Dear colleague,

A Newton step computed for a diode can increase the residual it is meant to remove. The six problems below derive the fraction of the step to take and the residual reduction it guarantees, then apply both to a model of a power PIN diode entering high injection.

**Conventions.** Let $F:D\to\mathbb R^n$ be continuously differentiable on an open convex set $D$, with Jacobian $J(x)$. A vector norm and its induced matrix norm are both written $\|\cdot\|$. The premises are
$$\|J(x)-J(y)\|\le K\|x-y\|\ \text{ on } D,\qquad \|J(x)^{-1}\|\le b\ \text{ at the current iterate } x,$$
with $K>0$ and $F(x)\ne0$. The Newton step is $s=-J(x)^{-1}F(x)$. The damped iterate is $x+ts$ with $0<t\le1$, and the segment from $x$ to $x+s$ lies in $D$. I abbreviate $w=Kb^2\|F(x)\|$.

## Problem 1. Bound the residual along the step

Show that $\|F(x+ts)\|\le\varphi(t)\,\|F(x)\|$ with $\varphi(t)=1-t+\tfrac12wt^2$.

**Solution.** Integrate the derivative of $F$ along the segment, then add and subtract $J(x)s$:
$$F(x+ts)=F(x)+tJ(x)s+\int_0^t\big[J(x+zs)-J(x)\big]s\,dz .$$
Since $J(x)s=-F(x)$, the first two terms give $(1-t)F(x)$. The Lipschitz premise bounds the integrand by $Kz\|s\|^2$, so the integral has norm at most $\tfrac12Kt^2\|s\|^2$. With $\|s\|\le b\|F(x)\|$ this is at most
$$\tfrac12Kb^2t^2\|F(x)\|^2=\tfrac12wt^2\|F(x)\| .$$
The triangle inequality, with $1-t\ge0$, gives the claim.

## Problem 2. Choose the fraction

Minimise $\varphi$ on $0\le t\le1$.

**Solution.** Completing the square gives
$$\varphi(t)=1-\frac1{2w}+\frac w2\Big(t-\frac1w\Big)^2 .$$
If $w>1$, the vertex $1/w$ lies inside the interval and is the minimiser. If $w\le1$, $\varphi$ decreases up to $t=1$, so the full step is best. Hence
$$t_*=\min(1,1/w),\qquad \frac{\|F(x+t_*s)\|}{\|F(x)\|}\le\begin{cases}1-\dfrac1{2w}, & w>1,\\ \dfrac w2, & w\le1.\end{cases}$$

## Problem 3. Can the guarantee be improved?

Suppose you know $K$, $b$ and $\|F(x)\|=f$, and nothing else. Show that no other fraction in $[0,1]$ has a better guarantee.

**Solution.** Take the scalar function
$$q(x)=f-\frac xb+\frac K2x^2$$
at $x=0$. Its derivative has Lipschitz constant $K$, its inverse derivative at $0$ has magnitude $b$, and its residual is $f$. The Newton step is $s=bf$, and
$$q(ts)=f\Big(1-t+\tfrac12Kb^2f\,t^2\Big)=\varphi(t)f .$$
This function attains the bound of Problem 1 at every $t$ in $[0,1]$. So $\varphi(t)$ is the worst-case residual ratio, and $t_*$ minimises it.

## Problem 4. Count the damped steps

Let the same $K$ and $b$ serve at all iterates, and let every Newton segment lie in $D$. How many steps can have $t_*<1$?

**Solution.** Let $w_k=Kb^2\|F(x_k)\|$. While $w_k>1$, Problem 2 gives
$$w_{k+1}\le w_k\Big(1-\frac1{2w_k}\Big)=w_k-\frac12 .$$
After $m$ damped steps $w_m\le w_0-m/2$, which is at most 1 once $m\ge2(w_0-1)$. For $w_0>1$ there are therefore at most $\lceil2(w_0-1)\rceil$ damped steps. From then on $w_{k+1}\le w_k^2/2$, so $w_k/2$ is at least squared down at each step: the residual converges quadratically to zero.

## Problem 5. Write the diode equation

The middle layer of the model diode has thickness $d$ and donor density $N$. Its hole density $p$ is uniform, neutrality gives $n=p+N$, and the equilibrium product of the densities is set to zero. Holes recombine in the layer at the rate $p/\tau$. The two end layers together take up a minority current density $qhnp$, where $q$ is the elementary charge. Find the equation for $p$ at current density $j$, and its Newton data.

**Solution.** The hole current lost across the layer is $qdp/\tau$. The rest of $j$ is the electron current into the p end plus the hole current into the n end, so
$$j=\frac{qdp}{\tau}+qhp(p+N).$$
Divide by $qhN^2$ and set $u=p/N$:
$$F(u)=u^2+cu-g=0,\qquad c=1+\frac d{\tau hN},\qquad g=\frac j{qhN^2}.$$
Here $F'(u)=2u+c$, so $K=2$. On $D=\{u>0\}$ the derivative is positive, and at the current iterate $b=1/F'(u)$. Thus
$$w=\frac{2|F(u)|}{F'(u)^2}.$$
The full step leads to
$$u+s=\frac{u^2+g}{2u+c}>0,$$
so each Newton segment stays in $D$. Moreover $F(u+s)=s^2\ge0$, and $F$ increases on $D$, so a full step lands at or above the positive root $u_*$.

## Problem 6. Drive the diode into high injection

The assumed model parameters are $N=$ 10¹⁴ cm⁻³, $d=$ 0.01 cm, $\tau=$ 10⁻⁵ s and $h=$ 2 × 10⁻¹⁴ cm⁴/s. The solver starts from a low-injection solution with $p_0=$ 5 × 10¹³ cm⁻³, below $N$. The current density is then set to 150 A/cm² in one bias step. Find the damped iterates, renewing $b$ at each one.

**Solution.** The scaled constants are $c=$ 501 and $g=$ 4.68 × 10⁶. At the start $w_0=$ 37.1, so $t_0=$ 0.0269. An undamped first step would give the residual $s^2$, which is $w_0/2=$ 18.6 times the old one.

For an iterate below the root with $w>1$, the damped move is
$$\frac sw=\frac{|F|}{F'}\,\frac{F'^2}{2|F|}=\frac{F'}2 .$$
It raises $F'=2u+c$ to $2F'$: each such step doubles the derivative. The new residual is
$$(1-t)F+t^2s^2=\Big(1-\frac3{2w}\Big)F,$$
because $F<0$ and $t^2s^2=F'^2/4=|F|/(2w)$. Dividing by the squared, doubled derivative gives, for $w_k\ge\tfrac32$,
$$w_{k+1}=\frac{w_k}4-\frac38 .$$

The iteration gives:

| $k$ | $p_k$ (cm⁻³) | $w_k$ | $t_k$ | guaranteed ratio $\varphi(t_k)$ | computed ratio $\lvert F_{k+1}/F_k\rvert$ |
|---|---|---|---|---|---|
| 0 | 5.00 × 10¹³ | 37.1 | 0.0269 | 0.987 | 0.960 |
| 1 | 2.52 × 10¹⁶ | 8.91 | 0.112 | 0.944 | 0.832 |
| 2 | 7.54 × 10¹⁶ | 1.85 | 0.540 | 0.730 | 0.191 |
| 3 | 1.76 × 10¹⁷ | 0.0883 | 1 | 0.0441 | 0.0441 |
| 4 | 1.93 × 10¹⁷ | 0.00329 | 1 | 0.00164 | 0.00164 |

Three steps are damped, and the first of them already carries $p$ above $N$. In these three the residual falls further than guaranteed, because $(1-t)F$ and $t^2s^2$ have opposite signs. In the full steps the ratio equals its bound $w/2$.

No damping returns later. The first full step lands at or above the root, where $F\ge0$ and
$$F'^2=c^2+4g+4F>4F,$$
so $w<\tfrac12$ there. The next full step lands at or above the root again, and the argument repeats.

After five steps $p_5=$ 1.93 × 10¹⁷ cm⁻³. The positive root
$$u_*=\tfrac12\Big(\sqrt{c^2+4g}-c\Big)$$
gives $p_*=$ 1.93 × 10¹⁷ cm⁻³, and the relative deviation of $p_5$ from it is 6.2 × 10⁻⁶.

Keeping $b$ at its first value $1/F'(u_0)$ is also permitted, since no iterate falls below $u_0$ and $F'$ increases with $u$. Problem 4 then allows up to 73 damped steps. With $b$ renewed at each iterate, the run above takes three.

For your choice of bias steps, set $w_0\le1$ and solve for the current. From the same $p_0$, the rule takes a full first step for an upward jump to at most
$$j_1=qhN^2\Big[u_0^2+cu_0+\tfrac12(2u_0+c)^2\Big],$$
which is 4.05 A/cm² in this model. A larger upward jump calls for the fraction $1/w_0$ and has the guaranteed residual factor $1-1/(2w_0)$.

The residual ratio of the first step is plotted against the current density after the jump, as computed for the full step and as guaranteed for the fraction $t_0$, with $p_0=$ 5 × 10¹³ cm⁻³, $N=$ 10¹⁴ cm⁻³, $d=$ 0.01 cm, $\tau=$ 10⁻⁵ s and $h=$ 2 × 10⁻¹⁴ cm⁴/s held fixed. Up to $j_1$ the two curves coincide. Beyond it the full-step ratio climbs through 1, so that the step increases the residual, while the guaranteed ratio approaches 1 from below.

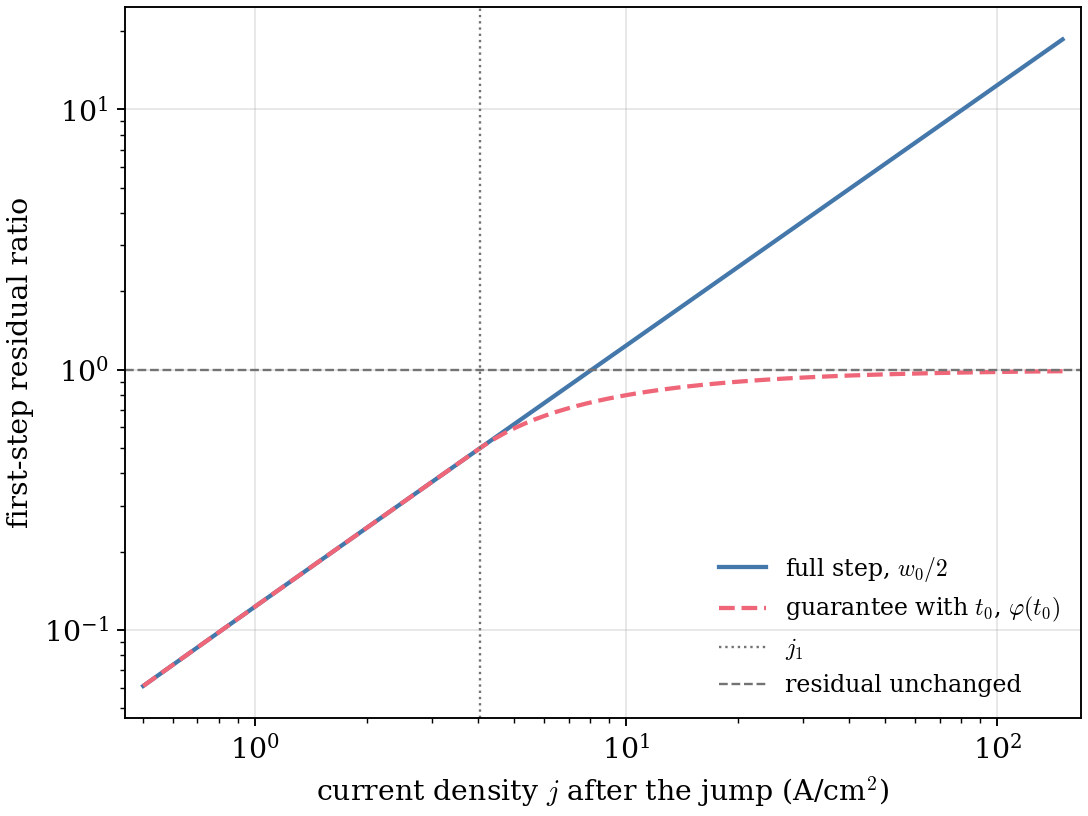

